# Worked problem: sensitivity of a counterflow leak detector

## Statement

A gas line of a deposition tool is leak-tested with helium as tracer gas. The line is joined to the foreline of a turbopump. A mass spectrometer sits at the pump inlet, so the tracer reaches it against the pumping direction.

**Given.**

- Temperature $T$ = 300 K.
- Helium mass $m_\mathrm{He}$ = 4 amu.
- Helium throughput from the leak into the foreline $Q$ = 10⁻⁹ Pa m³/s.
- Air throughput into the foreline $Q_a$ = 2 × 10⁻³ Pa m³/s.

**Assumed.** All entries below are assumed parameters of a model detector, and all results are the model's.

| Parameter | Value |
|---|---|
| Mass of air, treated as one species, $m_a$ | 29 amu |
| Full rotor frequency $f_0$ | 1000 Hz |
| Reduced rotor frequency $f_1$ | 500 Hz |
| Rotor radius $r$ | 40 mm |
| Ratio of gas drift speed to rim speed $\kappa$ | 0.5 |
| Channel length $L$ | 50 mm |
| Channel cross-section $A$ | 4 cm² |
| Transport length $\ell$ | 2 mm |
| Fore-pump speed $S_f$ | 0.002 m³/s |
| Foreline volume $V_f$, gas line included | 0.002 m³ |
| Spectrometer volume $V_s$ | 0.0002 m³ |
| Ion current per unit helium pressure $\sigma$ | 10⁻⁶ A/Pa |
| Smallest detectable current $I_\mathrm{min}$ | 10⁻¹⁵ A |
| Highest allowed air pressure in the spectrometer, an assumed limit $p_\mathrm{max}$ | 10⁻⁴ Pa |

**Premises.** These fix the range of validity.

1. The gases are ideal and at the uniform temperature $T$. Throughput is $k_BT$ times the number of molecules passing per unit time.
2. The flow is free-molecular, so each species moves independently. Every pressure is a partial pressure.
3. The turbopump is modelled as a uniform channel from the spectrometer ($x=0$, pressure $p_s$) to the foreline ($x=L$, pressure $p_f$). The channel stores no gas.
4. The rotor, at frequency $f>0$, gives each species a drift velocity $w=2\pi\kappa rf$ towards the foreline. Wall collisions give a diffusion coefficient $D=\ell\bar c/3$, with the Maxwell mean speed $\bar c=\sqrt{8k_BT/\pi m}$. Both $\kappa$ and $\ell$ are independent of mass and rotor frequency.
5. Each of the two volumes is well mixed. The fore pump removes the throughput $S_fp_f$ of each species, with constant $S_f$. The spectrometer volume has no source or sink other than the channel.
6. The helium signal is $I=\sigma p_s$, with no background. A leak is detected if $I\ge I_\mathrm{min}$.

**Tasks.**

(a) Derive the steady spectrometer pressure and the dependence of the compression on mass and rotor frequency.

(b) At $f_0$ and $f_1$, find the helium signal, the smallest detectable leak and the air pressure in the spectrometer.

(c) Find the lowest allowed rotor frequency and the detection limit there.

(d) Find the mean delay of the signal. What does halving $S_f$ gain and cost?

## Solution

### (a) Pump equation and steady signal

Count the throughput $J$ of one species as positive towards the foreline. It is the sum of drift and diffusion:

$$J=A\left(wp-D\frac{dp}{dx}\right).$$

By premise 3, $J$ is independent of $x$. Define $S_0=Aw$, a volume per unit time. The solution with $p(0)=p_s$ is

$$p(x)=\frac{J}{S_0}+\left(p_s-\frac{J}{S_0}\right)e^{wx/D}.$$

Set $p(L)=p_f$ and solve for $J$:

$$J=S_0\,\frac{Kp_s-p_f}{K-1},\qquad K=e^{wL/D}.\tag{1}$$

At $J=0$, $p_f/p_s=K$, so $K$ is the zero-flow compression. Insert $w$ and $D$:

$$\ln K=\frac{6\pi\kappa rL}{\ell}\,f\,\sqrt{\frac{\pi m}{8k_BT}}.\tag{2}$$

At fixed temperature, $\ln K\propto f\sqrt m$.

With a throughput $Q$ entering the foreline, the balances of the two volumes are

$$V_s\frac{dp_s}{dt}=-J,\qquad V_f\frac{dp_f}{dt}=Q+J-S_fp_f.\tag{3}$$

In the steady state the first gives $J=0$: back-diffusion cancels the drift. The second then gives $p_f=Q/S_f$, and (1) gives

$$\boxed{p_s=\frac{Q}{S_fK}}\tag{4}$$

The units are (Pa m³/s)/(m³/s) = Pa. The sensitivity and the smallest detectable leak follow from premise 6:

$$\frac{I}{Q}=\frac{\sigma}{S_fK_\mathrm{He}},\qquad Q_\mathrm{min}=p_\mathrm{min}S_fK_\mathrm{He},\qquad p_\mathrm{min}=\frac{I_\mathrm{min}}{\sigma}.\tag{5}$$

Equation (4) holds for air with $Q_a$ and $K_a$. Define $\rho=\sqrt{m_\mathrm{He}/m_a}$. By (2), $K_\mathrm{He}=K_a^{\rho}$. The helium-to-air ratio in the spectrometer exceeds that in the foreline by the enrichment factor

$$E=\frac{K_a}{K_\mathrm{He}}=\exp\left[\left(\frac1\rho-1\right)\ln K_\mathrm{He}\right].\tag{6}$$

Thus $\ln E\propto f\,(\sqrt{m_a}-\sqrt{m_\mathrm{He}})$: the lighter gas is favoured exponentially.

### (b) Full and reduced rotor speed

These quantities do not depend on $f$:

- Helium: $\bar c$ = 1260 m/s and $D$ = 0.840 m²/s.
- Air: $\bar c$ = 468 m/s and $D$ = 0.312 m²/s.
- Mass factor: $\rho$ = 0.371.
- Foreline pressures: 5.00 × 10⁻⁷ Pa of helium and 1 Pa of air.
- Smallest detectable helium pressure: $p_\mathrm{min}$ = 1.00 × 10⁻⁹ Pa.

For helium at $f_1$:

- $\ln K_\mathrm{He}=wL/D$ = (62.8 m/s)(0.0500 m)/(0.840 m²/s) = 3.74.
- $p_s$ = (10⁻⁹ Pa m³/s)/[(0.002 m³/s)(42.1)] = 1.19 × 10⁻⁸ Pa.
- $I$ = (10⁻⁶ A/Pa)(1.19 × 10⁻⁸ Pa) = 1.19 × 10⁻¹⁴ A.
- $Q_\mathrm{min}$ = (1.00 × 10⁻⁹ Pa)(0.002 m³/s)(42.1) = 8.42 × 10⁻¹¹ Pa m³/s.

The same steps for both gases and both frequencies give:

| Quantity | $f_0$ = 1000 Hz | $f_1$ = 500 Hz |
|---|---|---|
| $w$ (m/s) | 126 | 62.8 |
| $K_\mathrm{He}$ | 1770 | 42.1 |
| $K_a$ | 5.57 × 10⁸ | 2.36 × 10⁴ |
| Enrichment $E$ | 3.15 × 10⁵ | 561 |
| Helium $p_s$ (Pa) | 2.82 × 10⁻¹⁰ | 1.19 × 10⁻⁸ |
| Signal $I$ (A) | 2.82 × 10⁻¹⁶ | 1.19 × 10⁻¹⁴ |
| $Q_\mathrm{min}$ (Pa m³/s) | 3.54 × 10⁻⁹ | 8.42 × 10⁻¹¹ |
| Air $p_s$ (Pa) | 1.79 × 10⁻⁹ | 4.24 × 10⁻⁵ |

At $f_0$ the signal is below $I_\mathrm{min}$ and the leak is missed. At $f_1$ the leak is detected, and the air pressure is still below $p_\mathrm{max}$.

By (2), $K(f_1)=K(f_0)^{f_1/f_0}$. Slowing the rotor therefore multiplies $p_s$ by $K(f_0)^{1-f_1/f_0}$. This factor is 42.1 for helium and 2.36 × 10⁴ for air: signal is gained and enrichment is lost.

### (c) Lowest allowed rotor frequency

By (2) and (5), $Q_\mathrm{min}$ falls as $f$ is lowered. By (4), the air limit requires

$$K_a\ge K_a^*=\frac{Q_a}{S_fp_\mathrm{max}}.$$

Here $K_a^*$ = (1 Pa)/(10⁻⁴ Pa) = 10000. Since $K_a^*>1$ and $\ln K_a\propto f$, the lowest allowed frequency is

$$f^*=f_0\,\frac{\ln K_a^*}{\ln K_a(f_0)}.\tag{7}$$

At this frequency $K_\mathrm{He}^*=(K_a^*)^\rho$, so the best detection limit is

$$\boxed{Q_\mathrm{min}^*=p_\mathrm{min}S_f\left(\frac{Q_a}{S_fp_\mathrm{max}}\right)^{\rho}}\tag{8}$$

The pump geometry has dropped out of (8); it enters through the frequency (7) needed to reach this limit.

The air pressure in the spectrometer falls much faster with rotor frequency than the helium pressure: on the logarithmic plot of (4), at the given $Q$ and $Q_a$ and with $S_f$ = 0.002 m³/s, both are straight lines, and the air line is steeper by the factor $1/\rho$ = 2.69. Air exceeds $p_\mathrm{max}$ below $f^*$ = 457 Hz, and helium drops under $p_\mathrm{min}$ above 831 Hz. Only between these two frequencies is the given leak detected with the air limit kept.

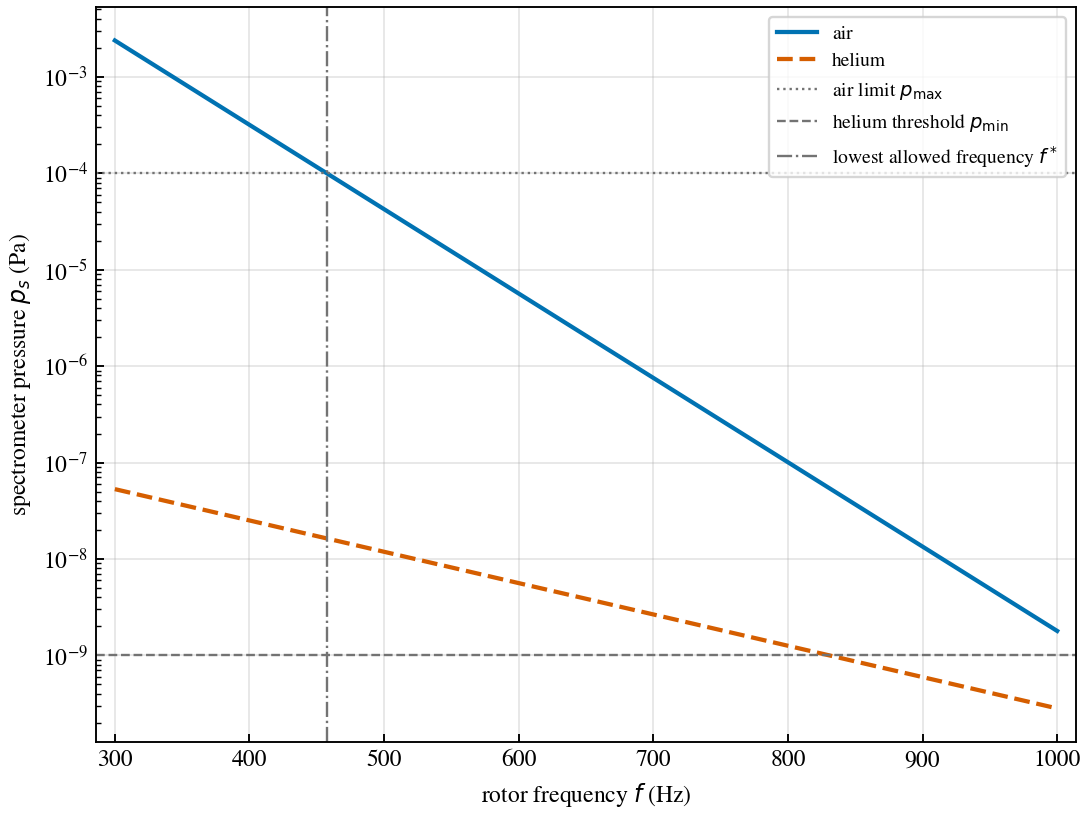

Numbers: $f^*$ = 457 Hz, $K_\mathrm{He}^*$ = 30.6 and

$Q_\mathrm{min}^*$ = (1.00 × 10⁻⁹ Pa)(0.002 m³/s)(30.6) = **6.12 × 10⁻¹¹ Pa m³/s**.

### (d) Delay and choice of fore-pump speed

Switch on $Q$ at $t=0$, with no helium in either volume. Equations (1) and (3) form a linear system for $(p_s,p_f)$. Its matrix has a negative trace and the positive determinant $S_0S_fK/[(K-1)V_sV_f]$, so both pressures relax exponentially to their steady values.

Let $y_s$ and $y_f$ be the pressures divided by their steady values; each goes from 0 to 1. Define the mean delay

$$\tau=\int_0^\infty(1-y_s)\,dt.$$

Add the two balances (3), divide by $Q/S_f$ and integrate over time:

$$V_f+\frac{V_s}{K}=S_f\int_0^\infty(1-y_f)\,dt.$$

Treat the first balance alone in the same way, with $J$ from (1):

$$\frac{V_s}{K}=\frac{S_0}{K-1}\int_0^\infty(y_f-y_s)\,dt.$$

The two integrals sum to $\tau$:

$$\tau=\frac{V_f+V_s/K}{S_f}+\frac{V_s}{S_0}\left(1-\frac1K\right).\tag{9}$$

At $f^*$, $K=K_\mathrm{He}^*$ and $S_0$ = 0.0230 m³/s. Hence $\tau$ = 1.003 s + 0.008 s = **1.012 s**.

Now halve $S_f$. At fixed $f$, (4) doubles the helium and air pressures in the spectrometer alike. To keep the air limit, (7) requires the higher frequency 492 Hz, where $K_\mathrm{He}$ = 39.6.

By (8), $Q_\mathrm{min}^*\propto S_f^{1-\rho}$. The detection limit is multiplied by $2^{\rho-1}$ = 0.647 and becomes 3.96 × 10⁻¹¹ Pa m³/s. By (9), the delay grows by a factor of 1.99 to 2.01 s.